# Appendix. The two-photon absorption rate and cross-section

## Premises and conventions

SI units are used except where atomic units are announced. An absorber has the Hamiltonian $H$, with eigenstates $|n\rangle$, energies $\hbar\omega_n$ and transition angular frequencies $\omega_{mn}=\omega_m-\omega_n$. It starts in the ground state $|g\rangle$ and is excited to a single final state $|f\rangle$. Sums over $n$ run over a complete set of states, continuum included.

One classical, monochromatic beam travels along $z$. At the absorber its field is

$$
\mathbf E(t)=\frac{E_0}{2}\left(\mathbf e\,e^{-i\omega t}+\mathbf e^*e^{i\omega t}\right),\qquad \mathbf e^*\!\cdot\mathbf e=1 ,
$$

with real $E_0$. For linear polarisation $\mathbf e$ is real and $\mathbf E=E_0\,\mathbf e\cos\omega t$. The two-photon detuning is

$$
\Delta=2\omega-\omega_{fg}.
$$

Three premises hold throughout.

1. The absorber is small compared with the wavelength, and the interaction is $-\boldsymbol\mu\cdot\mathbf E(t)$, where $\boldsymbol\mu$ is the electric dipole operator and $\boldsymbol\mu_{mn}=\langle m|\boldsymbol\mu|n\rangle$.
2. The field is weak. The rate is calculated to order $E_0^4$, with the ground-state amplitude set equal to 1. Level shifts and ionisation of $|f\rangle$ caused by the beam are left out.
3. There is no one-photon resonance. The detuning $|\Delta|$ and all line widths are small compared with $\omega$ and with $|\omega_{ng}-\omega|$ for every state $|n\rangle$ that is dipole-coupled to $|g\rangle$.

## Problem 1. The second-order amplitude

*Switch the field on from $t=-\infty$ with a factor $e^{\eta t}$, where $\eta$ is small and positive. Find the part of the amplitude of $|f\rangle$ that is resonant at $\Delta=0$.*

**Solution.** Write the state as $\sum_n c_n(t)\,e^{-i\omega_nt}|n\rangle$. The Schrödinger equation becomes

$$
\dot c_m=\frac{i}{\hbar}\,e^{\eta t}\sum_n \mathbf E(t)\cdot\boldsymbol\mu_{mn}\,e^{i\omega_{mn}t}\,c_n . \tag{1}
$$

Put $c_g=1$ and all other amplitudes equal to zero on the right. Integration from $-\infty$ to $t$ gives the first-order amplitudes

$$
c_n^{(1)}=\frac{E_0}{2\hbar}\,e^{\eta t}\left[\frac{\mathbf e\cdot\boldsymbol\mu_{ng}\;e^{i(\omega_{ng}-\omega)t}}{\omega_{ng}-\omega-i\eta}+\frac{\mathbf e^*\!\cdot\boldsymbol\mu_{ng}\;e^{i(\omega_{ng}+\omega)t}}{\omega_{ng}+\omega-i\eta}\right]. \tag{2}
$$

By premise 3 these denominators stay finite as $\eta\to0$, so $\eta$ can be dropped from them.

Now insert (2) into (1) with $m=f$. The two terms of the field and the two terms of (2) make four products. They oscillate at $\omega_{fg}-2\omega$, at $\omega_{fg}$ (twice) and at $\omega_{fg}+2\omega$, and integration over time divides each by its frequency. Near $\Delta=0$ the last three denominators are close to $2\omega$, $2\omega$ and $4\omega$, while the first passes through zero. The first product is therefore the resonant one, and it is the one kept. It obeys

$$
\dot c_f=iV e^{(2\eta-i\Delta)t},\qquad V=\left(\frac{E_0}{2\hbar}\right)^2T, \tag{3}
$$

where

$$
T=\sum_n\frac{(\mathbf e\cdot\boldsymbol\mu_{fn})(\mathbf e\cdot\boldsymbol\mu_{ng})}{\omega_{ng}-\omega}. \tag{4}
$$

The two-photon matrix element $T$ has the dimension of a squared dipole moment times a time, and $V$ is an angular frequency. Both factors in (4) contain $\mathbf e$ and not $\mathbf e^*$, because both come from the $e^{-i\omega t}$ part of the field. Each intermediate state appears once, since a single beam offers one such product. Integration of (3) gives

$$
c_f=-\frac{V\,e^{(2\eta-i\Delta)t}}{\Delta+2i\eta}. \tag{5}
$$

## Problem 2. The rate and the line shape

*Find the transition rate (a) for a sharp final level, (b) for a final level whose population decays at the rate $\Gamma$, and (c) for a thermal gas of such absorbers. Show that the three results have one form.*

**Solution.** (a) From (5),

$$
W=\frac{d|c_f|^2}{dt}=|V|^2e^{4\eta t}\,\frac{4\eta}{\Delta^2+4\eta^2}.
$$

The last factor has the area $2\pi$ as a function of $\Delta$, and its full width at half maximum is $4\eta$. As $\eta\to0$ it tends to $2\pi\delta(\Delta)$, so that $W=2\pi|V|^2\delta(\Delta)$.

(b) Let the amplitude of $|f\rangle$ decay exponentially at the constant rate $\Gamma/2$. With $\eta=0$, equation (3) becomes

$$
\dot c_f=iVe^{-i\Delta t}-\frac{\Gamma}{2}c_f .
$$

After the transient has died away, for $t\gg1/\Gamma$, the solution is $c_f=-Ve^{-i\Delta t}/(\Delta+i\Gamma/2)$. The population is then

$$
|c_f|^2=\frac{|V|^2}{\Delta^2+\Gamma^2/4}\le\frac{4|V|^2}{\Gamma^2}. \tag{6}
$$

In this steady state excitation balances decay. Hence $W=\Gamma|c_f|^2=2\pi|V|^2g_L(\Delta)$, with the Lorentzian of unit area

$$
g_L(\Delta)=\frac{1}{2\pi}\,\frac{\Gamma}{\Delta^2+\Gamma^2/4},\qquad g_L(0)=\frac{2}{\pi\Gamma}. \tag{7}
$$

The decay is taken to return the absorber to $|g\rangle$. The ground state then stays undepleted, as premise 2 demands, when $4|V|^2/\Gamma^2\ll1$.

(c) Let the absorbers have the mass $M$ and a Maxwell velocity distribution at the temperature $\Theta$, in a medium of refractive index $n_r$. Each keeps its velocity during the excitation. The Doppler shift is taken to first order in the velocity, and recoil is left out.

An absorber with the velocity component $v_z$ sees the frequency $\omega(1-n_rv_z/c)$. Both photons come from the same beam, so the detuning becomes $\Delta-u$ with $u=2n_r\omega v_z/c$. Since $v_z$ is Gaussian with the variance $k_B\Theta/M$, the shift $u$ is Gaussian with the standard deviation

$$
s=\frac{2n_r\omega}{c}\sqrt{\frac{k_B\Theta}{M}} .
$$

By premise 3, $s$ and $T$ may be evaluated at the line centre. The mean rate per absorber is then $2\pi|V|^2g_V(\Delta)$, where

$$
g_V(\Delta)=\int_{-\infty}^{\infty}g_L(\Delta-u)\,\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}\,du .
$$

This Voigt profile is a convolution of two functions of unit area and so has unit area itself. At its centre the standard integral $\int_{-\infty}^{\infty}e^{-x^2}(x^2+a^2)^{-1}dx=(\pi/a)\,e^{a^2}\operatorname{erfc}a$, valid for $a>0$, gives

$$
g_V(0)=\frac{e^{a^2}\operatorname{erfc}a}{\sqrt{2\pi}\,s},\qquad a=\frac{\Gamma}{2\sqrt2\,s}. \tag{8}
$$

All three cases are instances of the Göppert-Mayer rate

$$
\boxed{W=2\pi\left(\frac{E_0}{2\hbar}\right)^4|T|^2\,g(2\omega-\omega_{fg})},\qquad\int_{-\infty}^{\infty}g(\Delta)\,d\Delta=1 . \tag{9}
$$

The line shape $g$ is normalised in the angular frequency of the transition and has the dimension of a time. Because $d\Delta=2\,d\omega$, its integral over the laser angular frequency is $1/2$. For the same reason a line is half as wide on the laser-frequency axis as on the transition-frequency axis.

## Problem 3. The cross-section and the attenuation of the beam

*Define the cross-section $\sigma_2$ by $W=\tfrac12\sigma_2F^2$, where $F$ is the photon flux density. Express $\sigma_2$ through $T$. Then find the intensity of a collimated beam after a path $z$ through $N$ independent absorbers per unit volume.*

**Solution.** Take a nonmagnetic medium with the real index $n_r$, and set the field at the absorber equal to the macroscopic field. The time-averaged Poynting vector of the plane wave gives the intensity

$$
I=\hbar\omega F=\tfrac12n_r\varepsilon_0cE_0^2 .
$$

It follows that

$$
\left(\frac{E_0}{2\hbar}\right)^2=\frac{\omega F}{2n_r\varepsilon_0c\hbar},
$$

and (9) becomes

$$
W=\frac{\pi\omega^2|T|^2g(\Delta)}{2n_r^2\varepsilon_0^2c^2\hbar^2}\,F^2 .
$$

Comparison with the definition yields

$$
\boxed{\sigma_2=\frac{\pi\omega^2|T|^2\,g(2\omega-\omega_{fg})}{n_r^2\varepsilon_0^2c^2\hbar^2}} \tag{10}
$$

The dimension of $\sigma_2$ is length$^4$ × time, and the unit GM is defined by $1\ \mathrm{GM}=10^{-50}\ \mathrm{cm^4\,s}$. Each transition takes two photons, so $\sigma_2F^2=2W$ is the number of photons that one absorber removes per unit time. A coefficient defined by $W=\sigma'F^2$ would be $\sigma'=\sigma_2/2$.

For the attenuation, let all absorbers have the same $|T|$, and let two-photon absorption be the sole loss from the beam. A slab of thickness $dz$ removes the power $2\hbar\omega NW\,dz$ per unit area. Therefore $dI/dz=-\hbar\omega N\sigma_2F^2$, or

$$
\boxed{\frac{dI}{dz}=-\beta I^2,\qquad\beta=\frac{N\sigma_2}{\hbar\omega}} \tag{11}
$$

This equation says that $d(1/I)/dz=\beta$. With the entrance intensity $I_0$ its solution is

$$
I(z)=\frac{I_0}{1+\beta I_0z}. \tag{12}
$$

The fraction absorbed over a length $L$ is $\beta I_0L/(1+\beta I_0L)$, which is proportional to $I_0$ in the limit of weak absorption.

## Problem 4. Selection rules and the radial problem for hydrogen

*Find the parity rule for $T$ and its dependence on polarisation when both states are s states. Then reduce $T$ for the 1s–2s transition of hydrogen to one radial equation.*

**Solution.** By completeness, (4) can be written as $T=\sum_{j,l}e_je_lT_{jl}$, with Cartesian indices $j,l$ and

$$
T_{jl}=\hbar\,\langle f|\,\mu_j\,(H-\hbar\omega_g-\hbar\omega)^{-1}\mu_l\,|g\rangle .
$$

If $H$ commutes with inversion, the operator between the two states is even, because it contains two odd factors $\mu_j$ and $\mu_l$. Thus $T$ vanishes between states of opposite parity.

If $H$ is also invariant under rotations and both states are s states, the tensor $T_{jl}$ is unchanged by every rotation. It is then a multiple of the unit tensor, $T_{jl}=T_0\delta_{jl}$, and

$$
T=T_0\;\mathbf e\cdot\mathbf e .
$$

Linear polarisation has $\mathbf e\cdot\mathbf e=1$. Circular polarisation, $\mathbf e=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, has $\mathbf e\cdot\mathbf e=0$, so one circularly polarised beam does not drive an s–s transition in this order. From here on $\mathbf e=\hat{\mathbf x}$.

Hydrogen is described by the nonrelativistic Coulomb Hamiltonian without spin, with the reduced mass $m_r=m_em_p/(m_e+m_p)$. Its dipole operator is $-q_e\mathbf r$, where $q_e$ is the elementary charge. Use atomic units of length and energy scaled to this mass,

$$
a_*=\frac{m_e}{m_r}\,a_0,\qquad E_*=\frac{m_r}{m_e}\,E_h ,
$$

where $a_0$ is the Bohr radius and $E_h$ the hartree. The levels are $-1/(2n^2)$. The 1s–2s interval is $3/8$, and the resonant photon energy is $3/16$. The energy at which the inverse operator is needed is

$$
-\frac12+\frac3{16}=-\frac5{16}=-\frac{\kappa^2}{2},\qquad\kappa=\sqrt{\frac58}.
$$

Define the pure number $\tau$ by

$$
T=\tau\,\frac{q_e^2a_*^2\hbar}{E_*},\qquad\tau=\langle2s|\,x\,(H+\kappa^2/2)^{-1}x\,|1s\rangle . \tag{13}
$$

The two states have the wave functions $u_1(r)/(\sqrt{4\pi}\,r)$ and $u_2(r)/(\sqrt{4\pi}\,r)$. With both chosen positive near the origin,

$$
u_1=2r\,e^{-r},\qquad u_2=\frac{r}{\sqrt2}\left(1-\frac r2\right)e^{-r/2}.
$$

Measure the polar angle $\theta$ from the polarisation axis, so that $x=r\cos\theta$. The function $x|1s\rangle$ is a p wave, and $H$ conserves angular momentum. Hence $(H+\kappa^2/2)^{-1}x|1s\rangle$ has the form $w(r)\cos\theta/(\sqrt{4\pi}\,r)$, where

$$
\mathcal Lw\equiv\left(-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r+\frac{\kappa^2}{2}\right)w=r\,u_1 . \tag{14}
$$

The energy $-5/16$ lies below the lowest p level, $-1/8$, so (14) has a unique solution that is regular at the origin and decays at infinity. The mean of $\cos^2\theta$ over the sphere is $1/3$, which leaves

$$
\tau=\frac13\int_0^\infty r\,u_2\,w\,dr . \tag{15}
$$

## Problem 5. The sum over all intermediate states

*Solve (14) by expansion in Laguerre functions and evaluate $\tau$. Compare it with the term that the 2p state contributes to (4).*

**Solution.** For $k=0,1,2,\dots$ introduce the Sturmian functions

$$
S_k(r)=(2\kappa r)^2e^{-\kappa r}L_k^{(3)}(2\kappa r),
$$

where $L_k^{(3)}$ is a generalised Laguerre polynomial. The function $S_k$ is the radial p function of a Coulomb problem with the principal quantum number $k+2$ and the nuclear charge $y_k=(k+2)\kappa$. Its energy in that problem is $-\kappa^2/2$ for every $k$. The operator $\mathcal L$ contains the charge 1 in place of $y_k$, so

$$
\mathcal LS_k=\frac{y_k-1}{r}\,S_k .
$$

The orthogonality relation of the Laguerre polynomials reads

$$
\int_0^\infty S_jS_k\,\frac{dr}{r}=h_k\,\delta_{jk},\qquad h_k=(k+1)(k+2)(k+3).
$$

These polynomials are complete for their weight function. An expansion of $w$ in the $S_k$ therefore contains the contributions of the bound p states and of the p continuum alike.

Insert $w=\sum_kC_kS_k$ into (14), multiply by one of the functions and integrate over $r$. This gives $C_k=A_k/[h_k(y_k-1)]$, and (15) becomes

$$
\tau=\frac13\sum_{k=0}^\infty\frac{A_kB_k}{h_k(y_k-1)}, \tag{16}
$$

with

$$
A_k=\int_0^\infty S_k\,r\,u_1\,dr,\qquad B_k=\int_0^\infty S_k\,r\,u_2\,dr .
$$

Both integrals follow from the Laplace transform of a Laguerre polynomial,

$$
J_k(b)=\int_0^\infty S_k\,r\,e^{-br}dr=4\kappa^2h_k\,\frac{(b-\kappa)^k}{(b+\kappa)^{k+4}} .
$$

Each further power of $r$ in the integrand corresponds to an operation $-d/db$. Logarithmic differentiation gives $J_k'=-pJ_k$ and $J_k''=(p^2-p')J_k$, where

$$
p=\frac{4b-2y_k}{b^2-\kappa^2},\qquad p'=\frac{4-2bp}{b^2-\kappa^2}.
$$

At $b=1$ the denominator is $3/8$, and $p=\tfrac{16}{3}(2-y_k)$. At $b=1/2$ it is $-3/8$, so that $p=\tfrac{16}{3}(y_k-1)$ and $p'=\tfrac83(p-4)$. Consequently

$$
A_k=-2J_k'(1)=\frac{32}{3}\,(2-y_k)\,J_k(1),
$$

$$
B_k=-\frac{J_k'(\tfrac12)+\tfrac12J_k''(\tfrac12)}{\sqrt2}=-\frac{16}{9\sqrt2}\,(8y_k^2-23y_k+18)\,J_k(\tfrac12).
$$

With $4\kappa^2=5/2$, equation (16) takes the form

$$
\tau=-\frac{2^7\,5^2}{3^4\sqrt2\,D^4}\sum_{k=0}^\infty h_k\,\frac{(2-y_k)(8y_k^2-23y_k+18)}{y_k-1}\;\xi^k , \tag{17}
$$

where

$$
D=(1+\kappa)\left(\tfrac12+\kappa\right),\qquad\xi=\frac{(1-\kappa)\left(\tfrac12-\kappa\right)}{D}.
$$

At large $k$ the terms are proportional to $k^5\xi^k$. Since $\xi$ = −0.0263, the series converges by the ratio test. The first terms, with the prefactor included, are as follows.

| $k$ | Term of $\tau$ | Partial sum |
|---|---|---|
| 0 | -6.92153 | -6.92153 |
| 1 | -1.41782 | -8.33935 |
| 2 | 0.55362 | -7.78574 |
| 3 | -0.07395 | -7.85968 |
| 4 | 0.00645 | -7.85324 |
| 5 | -0.00044 | -7.85368 |

Twenty terms give $\tau$ = −7.85366. The sign depends on the phases chosen for $u_1$ and $u_2$ and drops out of the rate.

For the comparison take the 2p state oriented along $x$, with the radial function $r^2e^{-r/2}/(2\sqrt6)$. Direct integration gives

$$
\langle2p|x|1s\rangle=\frac{2^7\sqrt2}{3^5},\qquad\langle2s|x|2p\rangle=-3 .
$$

The energy denominator is $3/8-3/16=3/16$. The 2p term is therefore $\tau_{2p}=-2^{11}\sqrt2/3^5$, which equals −11.92. The higher p states and the continuum together supply the difference $\tau-\tau_{2p}$ = 4.065, of the opposite sign. Keeping the 2p term alone would make the cross-section too large by the factor $(\tau_{2p}/\tau)^2$ = 2.30.

## Problem 6. Hydrogen 1s–2s at 243 nm

*A linearly polarised beam of intensity $I_0$ = 10⁵ W/cm² is tuned to the centre of the 1s–2s line and crosses $L$ = 10 cm of a model gas of hydrogen atoms. The assumed parameters of the model are the density $N$ = 10¹⁵ cm⁻³, the index $n_r$ = 1, and a quenching rate $\Gamma$ = 2 × 10⁸ s⁻¹ that returns 2s atoms to 1s. Find the wavelength and the cross-section integrated over the line. Then find $\sigma_2$, $W$, $\beta$ and the absorbed fraction, both for atoms at rest and for a gas at $\Theta$ = 300 K. Evaluate the small parameters of the calculation.*

**Solution.** The resonant photon energy is $\hbar\omega=3E_*/16$, or 5.099 eV. The vacuum wavelength is $2\pi c/\omega$ = 243.1 nm. Equations (13) and (17) give $|T|$ = 1.37 × 10⁻⁷⁴ C² m² s.

To put (10) in closed form, use the fine-structure constant $\alpha=q_e^2/(4\pi\varepsilon_0\hbar c)$. Then

$$
\frac{\omega T}{\varepsilon_0c\hbar}=\frac{3}{16}\,\tau a_*^2\,\frac{q_e^2}{\varepsilon_0\hbar c}=\frac{3\pi}{4}\,\alpha\,\tau\,a_*^2 ,
$$

and for $n_r=1$

$$
\boxed{\sigma_2(\Delta)=\frac{9\pi^3}{16}\,\alpha^2\tau^2a_*^4\;g(\Delta)} \tag{18}
$$

Since $g$ has unit area, the integrated cross-section is the coefficient of $g$ in (18):

$\int\sigma_2\,d\Delta$ = 4.50 × 10⁻³⁵ cm⁴.

This value belongs to the Coulomb atom and is independent of $\Gamma$, $N$ and $\Theta$.

At the entrance the photon flux density is $F=I_0/\hbar\omega$ = 1.22 × 10²³ cm⁻² s⁻¹, and the field amplitude is $E_0$ = 8.68 × 10⁵ V/m.

For atoms at rest the line shape is (7). Its full width at half maximum on the axis of the laser frequency $\omega/2\pi$ is $\Gamma/4\pi$ = 15.9 MHz. For the thermal gas, with $M=m_p+m_e$, the Doppler parameter is $s$ = 8.13 × 10¹⁰ s⁻¹. The Gaussian component of the line then has the full width $\sqrt{2\ln2}\,s/2\pi$ = 15.2 GHz on the same axis, and (8) applies with $a$ = 8.70 × 10⁻⁴.

Equations (18), (11) and (12), together with $W=\tfrac12\sigma_2F^2$, give the line-centre values of the model gas.

| Quantity | Atoms at rest | Gas at 300 K |
|---|---|---|
| $g(0)$ (s) | 3.18 × 10⁻⁹ | 4.90 × 10⁻¹² |
| $\sigma_2$ (cm⁴ s) | 1.43 × 10⁻⁴³ | 2.21 × 10⁻⁴⁶ |
| $\sigma_2$ (GM) | 1.43 × 10⁷ | 2.21 × 10⁴ |
| $W$ at the entrance (s⁻¹) | 1070 | 1.65 |
| $\beta$ (cm/W) | 1.75 × 10⁻¹⁰ | 2.70 × 10⁻¹³ |
| Absorbed fraction | 1.75 × 10⁻⁴ | 2.70 × 10⁻⁷ |

The small parameters are the following. The size of the atom enters premise 1 through $\omega a_*/c$ = 0.00137. For premise 2, equation (3) gives $|V|$ = 2.32 × 10⁵ s⁻¹, so by (6) the 2s population of any velocity class is at most $4|V|^2/\Gamma^2$ = 5.37 × 10⁻⁶. For premise 3, the nearest intermediate level is 2p, for which $\omega_{ng}-\omega=\omega$. The widths are to be compared with this interval, and the ratios are $\Gamma/\omega$ = 2.58 × 10⁻⁸ and $s/\omega$ = 1.05 × 10⁻⁵. All four numbers are small compared with 1.

The two columns share the same $T$ and the same integrated cross-section. Thermal motion spreads that fixed area over a wider line, and it lowers the line-centre values of $\sigma_2$, $W$ and $\beta$ in the model gas by the common factor $g_L(0)/g_V(0)$ = 649.

The spreading of the fixed area follows from (18) with $g=g_L$ and $g=g_V$, plotted here on logarithmic axes against the laser detuning $\Delta/4\pi$ on one side of the line, for $\Gamma$ = 2 × 10⁸ s⁻¹ and $\Theta$ = 300 K. For atoms at rest $\sigma_2$ falls to half its peak at 7.96 MHz, whereas the much lower curve of the thermal gas reaches half its peak only near 7.62 GHz and is the larger of the two there. Far from the centre the Gaussian core has died away, and both curves approach the same Lorentzian wing, proportional to $\Gamma/\Delta^2$.

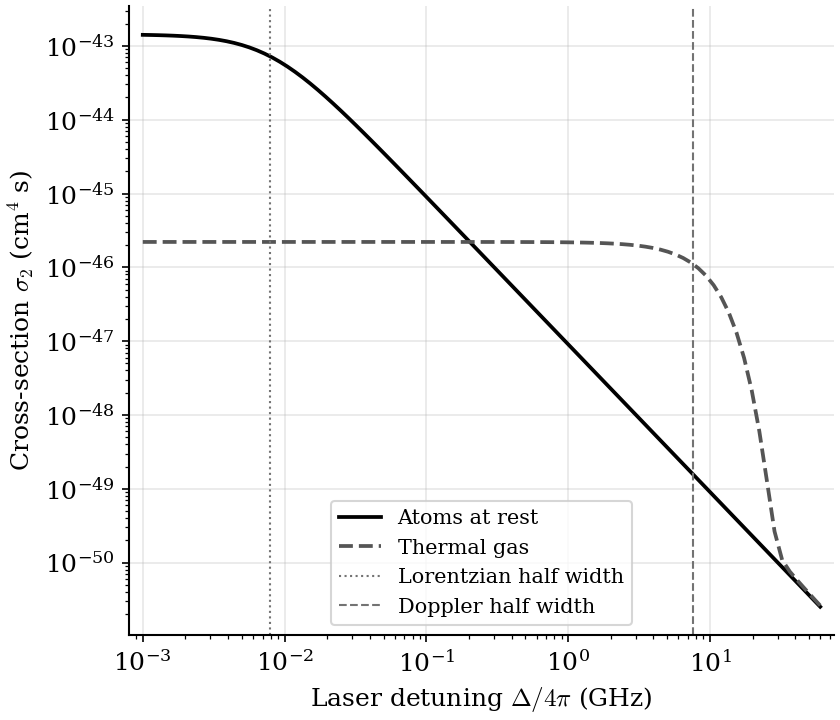

